# Relaxation time of the trichlorosilane–dichlorosilylene equilibrium

**Student:** For $\mathrm{SiHCl_3 \rightleftharpoons SiCl_2 + HCl}$, why isn't the relaxation time simply $1/k_f$? The forward step is the one that breaks the molecule.

**Lecturer:** Because a disturbance changes both the forward and the reverse rate, and both changes act on it. Let us fix the premises first.

1. The gas is uniform, at constant temperature and constant volume, with no flow and no surface reaction.
2. The reaction above is the sole reaction in the model. Hydrogen takes part as a collision partner and isn't consumed.
3. The rates follow mass action. The forward rate is $k_f[\mathrm{SiHCl_3}]$ and the reverse rate is $k_r[\mathrm{SiCl_2}][\mathrm{HCl}]$. Both coefficients are positive and stay constant during the decay.
4. The gas is prepared from $\mathrm{SiHCl_3}$ at concentration $a>0$ and $\mathrm{HCl}$ at concentration $b\ge 0$, both counted before any reaction.

All concentrations are amounts per volume, so $k_f$ has the unit $\mathrm{s^{-1}}$ and $k_r$ the unit $\mathrm{m^3\,mol^{-1}\,s^{-1}}$.

**Student:** There are three concentrations. Shouldn't there be three relaxation times?

**Lecturer:** Count what the reaction can change. Each forward event removes one $\mathrm{SiHCl_3}$ and makes one $\mathrm{SiCl_2}$ and one $\mathrm{HCl}$. A reverse event does the opposite. Two combinations therefore stay fixed:

$$[\mathrm{SiHCl_3}]+[\mathrm{SiCl_2}]=a,\qquad [\mathrm{HCl}]-[\mathrm{SiCl_2}]=b .$$

Three concentrations with two fixed combinations leave one free variable, hence one relaxation time.

## The equilibrium

**Student:** Then which equilibrium does the gas relax to?

**Lecturer:** The one that belongs to its values of $a$ and $b$. Write $x=[\mathrm{SiCl_2}]_{eq}$. The fixed combinations give $[\mathrm{SiHCl_3}]_{eq}=a-x$ and $[\mathrm{HCl}]_{eq}=b+x$. At equilibrium the two rates are equal:

$$k_f(a-x)=k_r\,x(b+x).$$

Define the concentration equilibrium constant $K=k_f/k_r$, which has the unit of a concentration. Dividing by $k_r$ and collecting terms gives

$$x^2+(b+K)x-Ka=0 .$$

**Student:** A quadratic has two roots. Which one do you take?

**Lecturer:** The product of the roots is $-Ka<0$, so one root is positive and the other negative. A concentration can't be negative, so

$$x=\frac{-(b+K)+\sqrt{(b+K)^2+4Ka}}{2}.$$

For this root $K(a-x)=x(b+x)>0$, so $x<a$, and all three equilibrium concentrations are positive.

## The disturbance

**Student:** Now push the gas off equilibrium. What equation does the deviation obey?

**Lecturer:** Let $\xi$ be the excess of $\mathrm{SiCl_2}$ over its equilibrium value, so a positive $\xi$ means too much product. With $a$ and $b$ fixed,

$$[\mathrm{SiCl_2}]=x+\xi,\qquad [\mathrm{HCl}]=b+x+\xi,\qquad [\mathrm{SiHCl_3}]=a-x-\xi .$$

At constant volume, $[\mathrm{SiCl_2}]$ changes through reaction alone. Since $x$ is constant,

$$\frac{d\xi}{dt}=k_f(a-x-\xi)-k_r(x+\xi)(b+x+\xi).$$

Multiply out the product:

$$(x+\xi)(b+x+\xi)=x(b+x)+(b+2x)\xi+\xi^2 .$$

Sort the result by powers of $\xi$:

$$\frac{d\xi}{dt}=\big[k_f(a-x)-k_r x(b+x)\big]-\big[k_f+k_r(b+2x)\big]\xi-k_r\xi^2 .$$

The first bracket vanishes by the equilibrium condition. In the second, $b+2x=x+(b+x)=[\mathrm{SiCl_2}]_{eq}+[\mathrm{HCl}]_{eq}$. Therefore

$$\frac{d\xi}{dt}=-\frac{\xi}{\tau}-k_r\xi^2,\qquad \boxed{\frac1\tau=k_f+k_r\big([\mathrm{SiCl_2}]_{eq}+[\mathrm{HCl}]_{eq}\big)} .$$

To first order in $\xi$ the last term drops out, and $\xi(t)=\xi_0e^{-t/\tau}$, where $\xi_0$ is the deviation at $t=0$.

This also answers your first question. An excess $\xi$ lowers the forward rate by $k_f\xi$ and, to first order, raises the reverse rate by $k_r([\mathrm{SiCl_2}]_{eq}+[\mathrm{HCl}]_{eq})\xi$. Both changes drive $\xi$ back to zero, so their coefficients add, and $\tau$ is shorter than $1/k_f$.

**Student:** You threw away $k_r\xi^2$. How small is "small"?

**Lecturer:** We can keep the term and find out. For $\xi_0\ne0$, set $u=1/\xi$. Then

$$\frac{du}{dt}=-\frac{1}{\xi^2}\frac{d\xi}{dt}=\frac{u}{\tau}+k_r .$$

This equation is linear. Its solution is $u+k_r\tau=(u_0+k_r\tau)e^{t/\tau}$ with $u_0=1/\xi_0$. Going back to $\xi$,

$$\xi(t)=\frac{\xi_0e^{-t/\tau}}{1+\varepsilon\,(1-e^{-t/\tau})},\qquad \varepsilon=k_r\tau\,\xi_0=\frac{\xi_0}{K+b+2x}.$$

The last form of $\varepsilon$ follows from $1/\tau=k_r(K+b+2x)$. The ratio of the linear law to the full solution is $1+\varepsilon(1-e^{-t/\tau})$, which lies between 1 and $1+\varepsilon$. So "small" means $|\varepsilon|\ll1$: the deviation must be small against $K+[\mathrm{SiCl_2}]_{eq}+[\mathrm{HCl}]_{eq}$.

**Student:** Could the denominator reach zero for a negative disturbance?

**Lecturer:** No. The $\mathrm{SiCl_2}$ concentration can't be negative, so $\xi_0\ge -x$. Then $\varepsilon\ge -x/(K+b+2x)>-\tfrac12$, and the denominator stays above $\tfrac12$.

## What added HCl does

**Student:** Here is my main objection. Added $\mathrm{HCl}$ pushes the equilibrium back and lowers $[\mathrm{SiCl_2}]_{eq}$. Your formula contains the sum of both concentrations. How do you know that the sum rises?

**Lecturer:** By differentiating. Compare gases with the same $a$, $k_f$ and $k_r$ but different $b$. Differentiate the quadratic with respect to $b$:

$$2x\frac{dx}{db}+x+(b+K)\frac{dx}{db}=0
\quad\Longrightarrow\quad
\frac{dx}{db}=-\frac{x}{K+b+2x}<0 .$$

So the $\mathrm{SiCl_2}$ level falls. For the sum,

$$\frac{d(b+2x)}{db}=1-\frac{2x}{K+b+2x}=\frac{K+b}{K+b+2x}>0 .$$

The loss of $\mathrm{SiCl_2}$ doesn't cancel the gain in $\mathrm{HCl}$. Since $k_f$ is unchanged, $1/\tau$ rises and $\tau$ falls.

The root of the quadratic gives the same answer in closed form. From it, $2x+b+K=\sqrt{(b+K)^2+4Ka}$, and hence

$$\frac1\tau=k_r\sqrt{(b+K)^2+4Ka}.$$

This expression contains the prepared amounts alone, and it grows with $b$.

**Student:** But $\mathrm{HCl}$ works against dissociation. How can it make the approach to equilibrium faster?

**Lecturer:** Separate the rate of production from the time constant. Start with no $\mathrm{SiCl_2}$ at all. The reverse rate is then zero and the net rate is $k_fa$, whatever the value of $b$. Added $\mathrm{HCl}$ doesn't speed up this initial production. It lowers the level $x$ that has to be reached, and it strengthens the restoring rate per unit of deviation near that level.

**Student:** And if the disturbance itself is a small shot of $\mathrm{HCl}$? Then $b$ isn't fixed.

**Lecturer:** It is fixed after the shot. Let a sudden addition at constant volume and temperature raise $b$ to $b+\delta$. The gas now has a new equilibrium with a lower $x$, while its $\mathrm{SiCl_2}$ concentration is still the old one. To first order the deviation from the new equilibrium is

$$\xi_0=-\frac{dx}{db}\,\delta=\frac{x}{K+b+2x}\,\delta .$$

It is positive and less than $\delta/2$. This part of the added $\mathrm{HCl}$ is consumed with the time constant $\tau$ and the rest remains. Evaluating $\tau$ at the old or the new equilibrium changes $\xi(t)$ by terms of second order in $\delta$.

## A numerical illustration

**Student:** Put numbers on it: 1 percent $\mathrm{SiHCl_3}$ and 2 percent $\mathrm{HCl}$ in $\mathrm{H_2}$ at 1350 K.

**Lecturer:** I take the percentages as mole fractions before reaction, and the gas as ideal. The model needs three assumed parameters: a pressure before reaction of $p=$ 100000 Pa, an equilibrium constant $K=$ 0.9 $\mathrm{mol\,m^{-3}}$ and a forward coefficient $k_f=$ 200 $\mathrm{s^{-1}}$, the last two at the stated temperature. The results are those of this model.

With mole fractions $y$, the prepared concentrations follow from $yp/(RT)$:

$$a=0.0891\ \mathrm{mol\,m^{-3}},\qquad b=0.178\ \mathrm{mol\,m^{-3}} .$$

The reverse coefficient is $k_r=k_f/K=222\ \mathrm{m^3\,mol^{-1}\,s^{-1}}$. For comparison, the second column replaces the $\mathrm{HCl}$ by $\mathrm{H_2}$ at the same pressure before reaction, with the same coefficients.

| Quantity | With added HCl | Without added HCl |
|---|---|---|
| $[\mathrm{SiCl_2}]_{eq}$ in $\mathrm{mol\,m^{-3}}$ | 0.0698 | 0.0817 |
| $[\mathrm{HCl}]_{eq}$ in $\mathrm{mol\,m^{-3}}$ | 0.248 | 0.0817 |
| $1/\tau$ in $\mathrm{s^{-1}}$ | 271 | 236 |
| $\tau$ in ms | 3.69 | 4.23 |

The added $\mathrm{HCl}$ shortens the relaxation time by 12.7 percent and lowers the $\mathrm{SiCl_2}$ level by 14.5 percent.

The relaxation time falls steadily as $\mathrm{HCl}$ is added, and it lies below $1/k_f$ even without any. More $\mathrm{SiHCl_3}$ in the prepared gas shortens it too. The curves show $\tau$ against the mole fraction of $\mathrm{HCl}$ before reaction, for 1 and 5 percent $\mathrm{SiHCl_3}$ with $\mathrm{H_2}$ as the rest, at fixed $T=$ 1350 K, $p=$ 100000 Pa, $K=$ 0.9 $\mathrm{mol\,m^{-3}}$ and $k_f=$ 200 $\mathrm{s^{-1}}$.

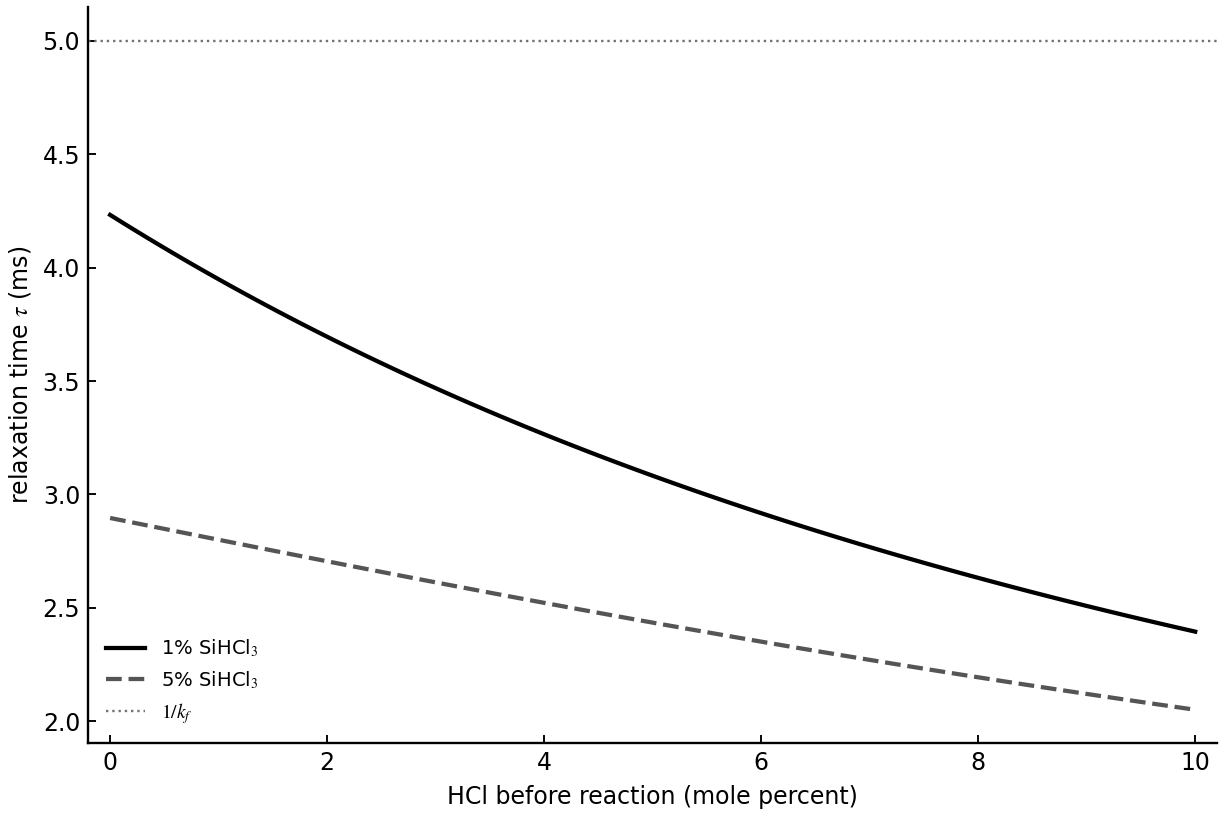

**Student:** Is a disturbance of 5 percent of the $\mathrm{SiCl_2}$ level small enough for the exponential?

**Lecturer:** Take $\xi_0$ as that fraction of $x$, with the added $\mathrm{HCl}$ present. Then $\varepsilon=\xi_0/(K+b+2x)=0.00287$. The exponential law exceeds the full solution by less than 0.287 percent of the latter at every time, so the disturbance decays with $\tau=3.69$ ms to within that margin.